Electrons hop between randomly placed sites of equal energy, with a rate that falls as $e^{-2r/a}$ with the distance $r$. Solving the equivalent resistor networks of 1000 sites gives the conductivity

$$\sigma = g_0\,n^{1/3}F(x),\qquad x=\frac{n^{-1/3}}{a},$$

where $n$ is the site density, $a$ the decay length and $g_0$ a constant at fixed temperature and filling. For large $x$, percolation theory gives $\ln F\to-\alpha x$ to leading order, with $\alpha=1.738$. Panel (a) shows how far this bare exponential lies above the computed $F$.

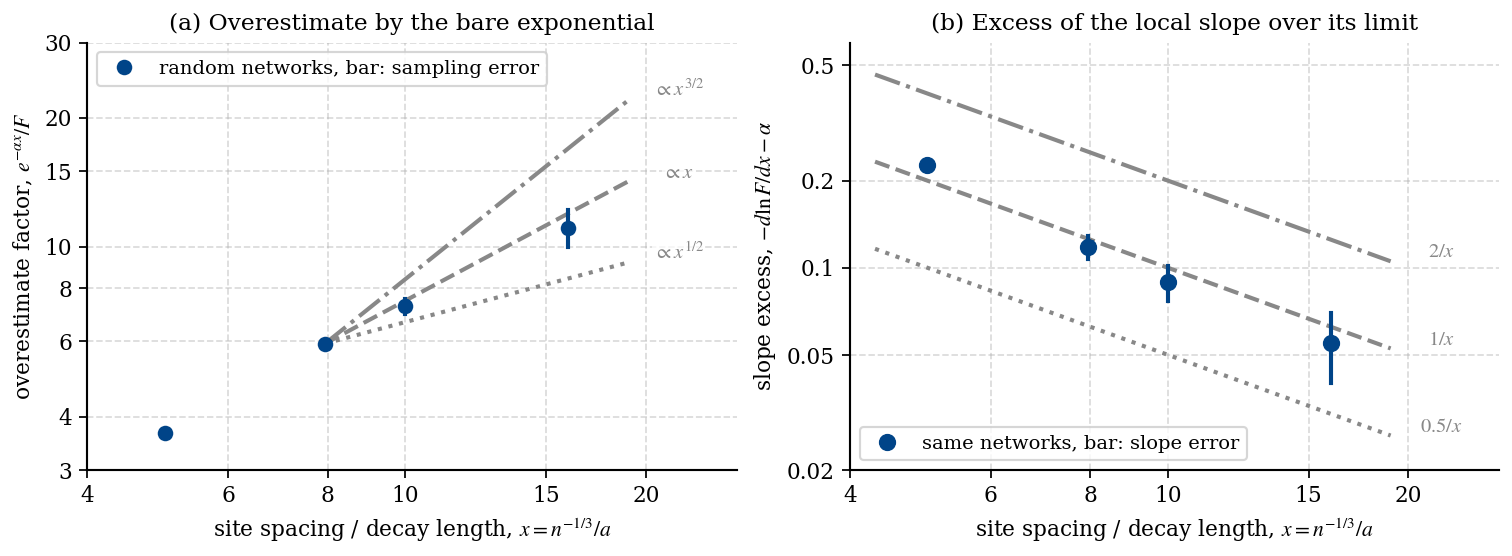

**A sample starts at $x=10$. Its site density is doubled, with $a$, temperature and filling unchanged. By what factor does $\sigma$ rise?**

A. about 36
B. about 44
C. about 55
D. about 88

**Answer: C.** Doubling $n$ divides $x$ by $2^{1/3}$, which moves the sample from the third point in panel (a) to the second. Three factors multiply:

- The bare exponential grows by $e^{1.738\,(10-7.94)}\approx36$.
- The overestimate shrinks on the way. The ratio of the two point heights, third over second, is about 1.22, and $F$ gains by that factor.
- The prefactor $n^{1/3}$ gives $2^{1/3}\approx1.26$.

Together, $36\times1.22\times1.26\approx55$. Each point lies well above 1, yet most of that error cancels in the ratio: only the climb between the points counts.

**Why the others fail**

- **A** uses the exponential alone. It treats the overestimate as the same at both densities, which would need a level row of points, and it leaves out $n^{1/3}$.
- **B** includes the climb between the points but omits $n^{1/3}$. $F$ is dimensionless; the conductivity also carries an inverse length, set by the site spacing.
- **D** has the right $F$ but multiplies by 2, as if the prefactor were $n$. That would suit independent carriers of fixed mobility, whereas here the prefactor scales as one over the spacing.